\section*{Delayed sulfidation of silver beneath a permeable encapsulant}

\subsection*{Statement}

A flat encapsulant layer of thickness $L$ covers a silver reflector. From time $t=0$ its outer face is exposed to hydrogen sulfide at constant partial pressure $p$. Let $D$ be the diffusivity of the gas in the layer and $S$ its solubility, defined as dissolved amount per volume of encapsulant and per unit of partial pressure. Let $Q(t)$ be the amount of H$_2$S that has reached unit area of silver by time $t$. Under the premises below, for every $t>0$,
\begin{equation}
Q(t)=\frac{DSp}{L}\left(t-\frac{L^2}{6D}\right)+R(t),
\label{eq:main}
\end{equation}
\begin{equation}
R(t)=\frac{2SpL}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/L^2},
\label{eq:rest}
\end{equation}
and the remainder obeys
\begin{equation}
0<R(t)<\frac{2SpL}{\pi^2}\,e^{-\pi^2Dt/L^2}.
\label{eq:bound}
\end{equation}
Hence $Q(t)$ approaches the straight line
\begin{equation}
Q_{\mathrm{a}}(t)=\frac{DSp}{L}\,(t-t_{\mathrm{lag}}),\qquad t_{\mathrm{lag}}=\frac{L^2}{6D},
\label{eq:line}
\end{equation}
from above. The line meets the time axis at the lag time $t_{\mathrm{lag}}$.

\subsection*{Premises and conventions}

The coordinate $x$ runs from the outer face, $x=0$, to the silver, $x=L$. The concentration $c(x,t)$ is the amount of dissolved H$_2$S per volume of encapsulant. Flux is positive towards the silver.

\begin{enumerate}
\item Transport is one-dimensional and follows Fick's law with constant $D$. The gas neither reacts nor is trapped inside the layer, and $L$ is constant.
\item The outer face is in equilibrium with the surrounding gas by Henry's law, so $c(0,t)=c_0$ with $c_0=Sp$ for $t>0$.
\item The layer is initially clean: $c(x,t)\to0$ as $t\to0^+$ for each $0<x<L$.
\item Silver is a perfect sink: $c(L,t)=0$ for $t>0$.
\item The concentration is bounded, and it is smooth up to both faces for $t>0$.
\end{enumerate}

Fick's law and conservation of the gas give
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2},\qquad
J(t)=-D\left.\frac{\partial c}{\partial x}\right|_{x=L},
\label{eq:fick}
\end{equation}
where $J$ is the flux into the silver. The delivered amount $Q(t)$ is the limit of $\int_\varepsilon^tJ\,dt'$ as $\varepsilon\to0^+$.

\subsection*{Proof}

\paragraph{Step 1: the concentration field.}
The steady profile that satisfies both face conditions is $c_0(1-x/L)$. Write $c=c_0(1-x/L)-v$. Then $v$ obeys the diffusion equation, vanishes at both faces, and starts from $c_0(1-x/L)$. Each function $\sin(n\pi x/L)\,e^{-n^2\pi^2Dt/L^2}$ satisfies the diffusion equation and vanishes at both faces. The sine coefficients of the starting profile follow by integration by parts:
\begin{equation}
b_n=\frac{2c_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx
=\frac{2c_0}{L}\left[\frac{L}{n\pi}-\frac{1}{n\pi}\int_0^L\cos\frac{n\pi x}{L}\,dx\right]
=\frac{2c_0}{n\pi},
\label{eq:coefficient}
\end{equation}
because the cosine integral is zero. Therefore
\begin{equation}
c(x,t)=c_0\left(1-\frac{x}{L}\right)-\frac{2c_0}{\pi}\sum_{n=1}^{\infty}\frac1n
\sin\frac{n\pi x}{L}\,e^{-n^2\pi^2Dt/L^2}.
\label{eq:field}
\end{equation}

For $t\ge\varepsilon>0$ the exponential factors make this series and its termwise derivatives converge uniformly, so it satisfies the diffusion equation and the face conditions. At fixed $0<x<L$, Dirichlet's theorem gives convergence of the sine series at $t=0$ to the starting profile. The exponential factors are positive, at most one, and decreasing in $n$. Abel's test therefore permits the limit $t\to0^+$ term by term, which gives $c\to0$. The partial sums of $\sum\sin(n\theta)/n$ are uniformly bounded, and summation by parts transfers this bound to the series in (\ref{eq:field}). All premises on $c$ are met.

The solution is unique. The difference $w$ of two solutions vanishes at both faces, so
\begin{equation}
\frac{d}{dt}\int_0^Lw^2\,dx=2D\int_0^Lw\,\frac{\partial^2w}{\partial x^2}\,dx
=-2D\int_0^L\left(\frac{\partial w}{\partial x}\right)^2dx\le0 .
\label{eq:unique}
\end{equation}
By bounded convergence the integral of $w^2$ tends to zero as $t\to0^+$. Being nonnegative and nonincreasing, it is zero for all $t>0$, and so is $w$.

\paragraph{Step 2: an identity for the delivered amount.}
Define the first moment of the dissolved gas,
\begin{equation}
M(t)=\int_0^Lx\,c(x,t)\,dx .
\label{eq:moment}
\end{equation}
For $t>0$, the diffusion equation and one integration by parts give
\begin{equation}
\frac{dM}{dt}=D\int_0^Lx\,\frac{\partial^2c}{\partial x^2}\,dx
=D\left[x\,\frac{\partial c}{\partial x}-c\right]_{x=0}^{x=L}
=-LJ(t)+Dc_0 ,
\label{eq:momentrate}
\end{equation}
where the last equality uses $c(L,t)=0$ and $c(0,t)=c_0$. Integrate from $\varepsilon$ to $t$ and divide by $L$:
\begin{equation}
\int_\varepsilon^tJ(t')\,dt'=\frac{Dc_0}{L}(t-\varepsilon)-\frac{M(t)-M(\varepsilon)}{L}.
\label{eq:epsilon}
\end{equation}
Since $c$ is bounded and tends to zero inside the layer, bounded convergence gives $M(\varepsilon)\to0$. Thus
\begin{equation}
Q(t)=\frac{Dc_0t}{L}-\frac{M(t)}{L}.
\label{eq:identity}
\end{equation}
The shortfall from steady delivery is the first moment of the dissolved gas divided by the thickness.

\paragraph{Step 3: evaluation of the moment.}
The steady profile contributes
\begin{equation}
\int_0^Lx\,c_0\left(1-\frac{x}{L}\right)dx
=c_0\left(\frac{L^2}{2}-\frac{L^2}{3}\right)=\frac{c_0L^2}{6}.
\label{eq:steadymoment}
\end{equation}
For each sine term, integration by parts gives
\begin{equation}
\int_0^Lx\sin\frac{n\pi x}{L}\,dx
=-\frac{L^2}{n\pi}\cos n\pi+\frac{L}{n\pi}\int_0^L\cos\frac{n\pi x}{L}\,dx
=\frac{(-1)^{n+1}L^2}{n\pi}.
\label{eq:modemoment}
\end{equation}
Uniform convergence at fixed $t>0$ permits termwise integration of (\ref{eq:field}):
\begin{equation}
M(t)=\frac{c_0L^2}{6}-\frac{2c_0L^2}{\pi^2}\sum_{n=1}^{\infty}
\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/L^2}.
\label{eq:momentseries}
\end{equation}
Insertion into (\ref{eq:identity}) with $c_0=Sp$ yields (\ref{eq:main}) and (\ref{eq:rest}).

\paragraph{Step 4: the approach to the line.}
The terms of (\ref{eq:rest}) alternate in sign, starting with a positive one, and their magnitudes decrease strictly to zero. The sum of such a series lies strictly between zero and its first term. This is (\ref{eq:bound}). Its upper bound tends to zero as $t\to\infty$, so $Q(t)-Q_{\mathrm{a}}(t)\to0$. The proof is complete.

\subsection*{Consequences}

\paragraph{Thickness and pressure.}
Doubling $L$ at fixed $D$, $S$ and $p$ multiplies the lag time by four and halves the steady flux $DSp/L$. Changing $p$ alters the flux in proportion and leaves the lag time unchanged.

\paragraph{Time to a permitted dose.}
Let $q>0$ be a permitted amount of H$_2$S per unit silver area. The line reaches $q$ at
\begin{equation}
t_q=\frac{L^2}{6D}+\frac{qL}{DSp}.
\label{eq:dose}
\end{equation}
Since $R(t_q)>0$, the delivered amount at $t_q$ exceeds $q$. Identity (\ref{eq:identity}) shows that $Q$ is continuous and starts from zero, so the dose $q$ is reached before $t_q$. The time in (\ref{eq:dose}) is therefore an upper bound on the time to reach that dose.

\paragraph{Gas balance.}
At long times the layer stores $\int_0^Lc_0(1-x/L)\,dx=SpL/2$ per unit area. Adding this to the delivered amount gives the amount that has entered through the outer face, which approaches $DSpt/L+SpL/3$. Relative to steady flow, entry is ahead by $SpL/3$ and delivery is behind by $SpL/6$. The two add up to the stored amount.

\subsection*{Numerical illustration: an LED reflector}

A silver LED reflector lies below 0.5 mm of methyl silicone. The layer is initially clean and is exposed for 180 s to H$_2$S at a partial pressure of 10 Pa. The silicone is represented by a model encapsulant with assumed diffusivity $D=$ 0.001 mm$^2$/s and assumed solubility $S=$ 0.001 mol/(m$^3$\,Pa). The results belong to this model.

The lag time from (\ref{eq:line}) is
\begin{equation}
t_{\mathrm{lag}}=\frac{L^2}{6D}=41.7\ \mathrm{s}.
\label{eq:numlag}
\end{equation}
The steady flux $DSp/L$, multiplied by the Avogadro constant $N_{\mathrm A}$, is 0.0120 molecules per nm$^2$ and second. At the end of the exposure the line gives
\begin{equation}
N_{\mathrm A}Q_{\mathrm a}=1.67\ \mathrm{nm}^{-2}.
\label{eq:numdose}
\end{equation}
The full solution exceeds this value, and the upper bound on the excess from (\ref{eq:bound}), rounded to two figures, is 0.030\,\% of the value. Omitting the lag would give 2.17 nm$^{-2}$, which is 1.30 times the value from the line.

The plot below shows the delivered amount against exposure time for the model layer, with $L=$ 0.5 mm, $p=$ 10 Pa, $D=$ 0.001 mm$^2$/s and $S=$ 0.001 mol/(m$^3$\,Pa) held fixed. The full solution starts from zero and approaches the line $N_{\mathrm A}Q_{\mathrm a}$ from above, while the estimate without the lag runs parallel to that line and stays too high. The negative part of the line before $t_{\mathrm{lag}}$ is only an extrapolation.

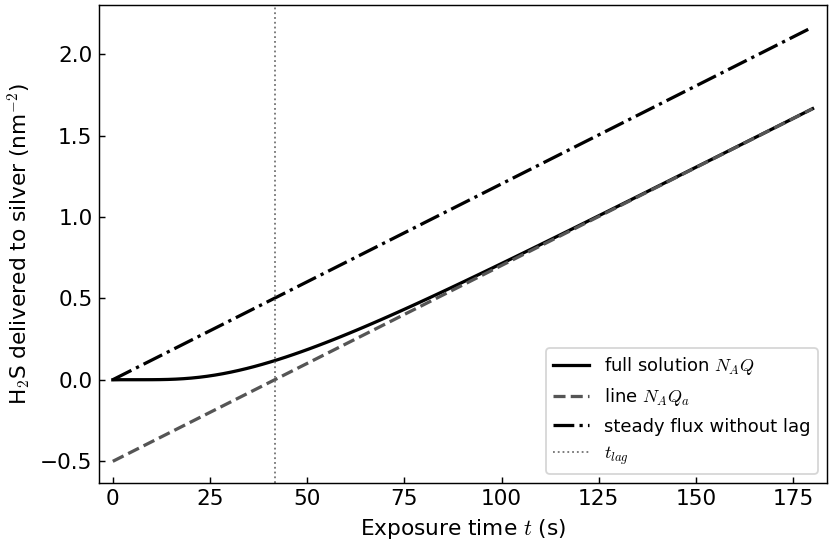

Each H$_2$S molecule carries one sulfur atom. If all the delivered sulfur is bound as Ag$_2$S, the line corresponds to 3.33 silver atoms converted per nm$^2$ of reflector.